# Iterated stockholder atoms: response of two Slater spheres

## Question

A model semiconductor dimer has nuclei A and B a distance $R>0$ apart and the electron density

$$\rho=n_A g_\alpha(r_A)+n_B g_\beta(r_B),\qquad g_\alpha(r)=\frac{\alpha^3}{8\pi}e^{-\alpha r},$$

where $r_A,r_B$ are distances from the nuclei. Assume $n_A=n_B=n=$ 4, $\alpha=\beta=$ 3 Å⁻¹ and $R=$ 2.4 Å. How does A's electron population respond to moving electrons, adding electrons, resizing B or stretching the bond? Compare one update of the old weights with the new minimum.

## Fixed point and convexity

Iterated stockholder atoms minimise

$$F=\int\left[\rho\ln\frac{\rho}{w}+w-\rho\right]dV$$

over continuous, integrable, non-negative spherical weights $w_A(r_A),w_B(r_B)$, whose sum $w$ is the promolecule. The integrand's derivative in $w$ is $1-\rho/w$. With $\langle\cdot\rangle_A$ the spherical average about A, a minimum requires $\langle\rho/w\rangle_A=1$ where $w_A>0$, and $\langle\rho/w\rangle_A\le1$ where $w_A=0$; likewise for B. Hence

$$w_A=\langle\rho\,w_A/w\rangle_A,\qquad \int w_A\,dV=\int\rho\,\frac{w_A}{w}\,dV\equiv N_A.$$

An update replaces $w_A$ by the right side of the first equation.

The second derivative $\rho/w^2$ is positive, so $F$ is strictly convex in $w$ and the minimising promolecule is unique. Differences between two minimising pairs therefore obey $\delta w_A(r_A)=-\delta w_B(r_B)$. For $R>0$ the two distances vary independently off the axis, so both differences are constant, and integrability makes them zero.

## Prediction by reasoning

**At the minimum.** The integrand is non-negative and vanishes at $w=\rho$. The Slater spheres themselves are thus the minimising weights, and $N_A=n_A$ whatever $n_B$, $\beta$ and $R>0$ are.

**After one update.** The old weights, carried with their nuclei, give A the local share

$$f=\frac{1}{1+e^{\alpha(r_A-r_B)}}.$$

Define $s(\beta)=\int f\,g_\beta(r_B)\,dV$ and $s_0=s(\alpha)$. By symmetry A keeps the fraction $1-s_0$ of its own sphere, so the integral of its weight changes by

$$\Delta N_A^{(1)}=n_A(1-s_0)+n_B\,s(\beta)-n.$$

Applying $ab/(a+b)\le(a+b)/4$ to the two spheres gives $0<s_0<1/2$. It follows that:

- Moving $q$ electrons from B to A gives $q(1-2s_0)$, positive but less than $q$.
- Adding $q$ electrons to B gives $qs_0$, positive but less than $q/2$.
- Resizing B gives $n[s(\beta)-s_0]$. Along a ray leaving B, $r_A$ grows no faster than $r_B$, so $f$ cannot decrease. Expansion gives a gain, contraction a loss.
- Stretching gives zero, since the carried weights still sum to $\rho$.

## Calculation

Take $\xi=(r_A+r_B)/R\ge1$ and $\eta=(r_A-r_B)/R$, with $dV=\tfrac{\pi}{4}R^3(\xi^2-\eta^2)\,d\xi\,d\eta$. Setting $t=\alpha R/2$ and $u=\beta R/2$ and integrating over $\xi$ gives

$$s=\frac14\int_{-1}^{1}\frac{u^2(1-\eta^2)+2u+2}{1+e^{2t\eta}}\,e^{-u(1-\eta)}\,d\eta.$$

Initially $s_0=$ 0.0587. For $q=$ 0.2, the changes in electrons are:

| Change | $\Delta N_A^{(1)}$, one update | $\Delta N_A$, minimum |
|---|---|---|
| Move $q$ from B to A | 0.177 | 0.2 |
| Add $q$ to B | 0.0117 | 0 |
| Expand B to $\beta=$ 2.5 Å⁻¹ | 0.103 | 0 |
| Contract B to $\beta=$ 3.5 Å⁻¹ | −0.0695 | 0 |
| Stretch to $R=$ 3.0 Å | 0 | 0 |

Stretching lowers the shared fraction $s_0$ to 0.0279 without moving population. Merging the nuclei instead ($R=0$) raises it to $1/2$, and a transfer of $q$ leaves $\rho$ unchanged. Every split of $\rho$ into admissible weights then minimises $F$: the promolecule remains unique, but the populations are undetermined.

One update is compared with the minimum in the plot, which shows A's gain per electron moved from B or added to B against $R$, at fixed $\alpha=\beta=$ 3 Å⁻¹. As the spheres separate, the one-update gains $1-2s_0$ (moving) and $s_0$ (adding) approach the values at the minimum, 1 and 0. As $R\to0$ they tend instead to 0 and $1/2$, although the values at the minimum stay the same for every $R>0$.

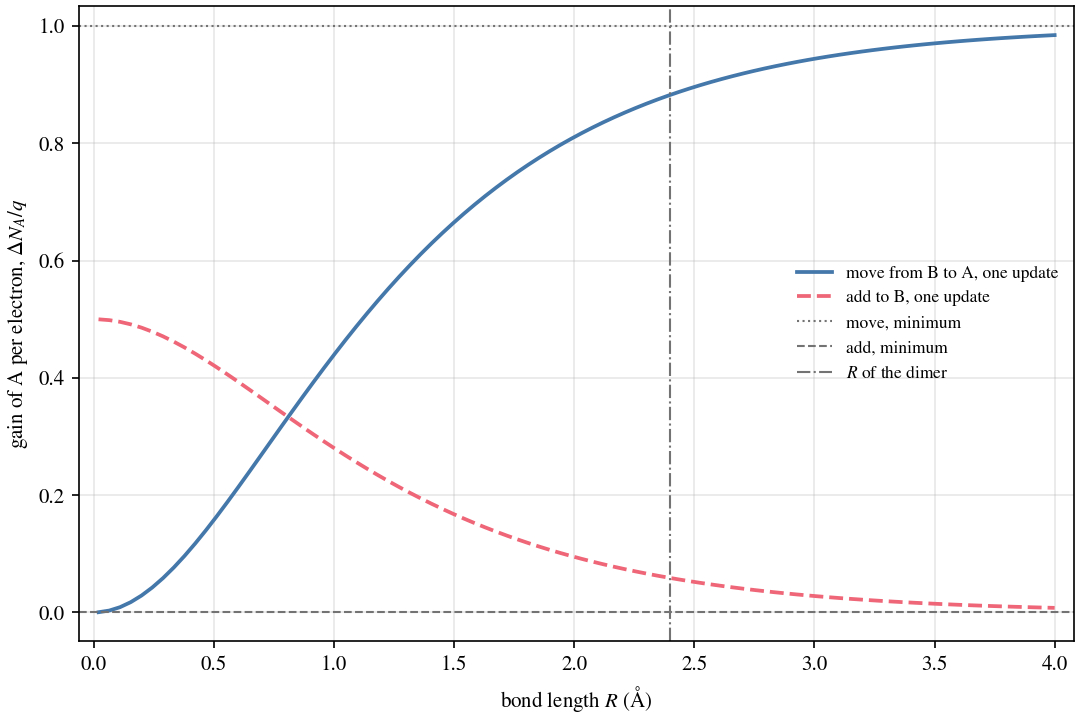

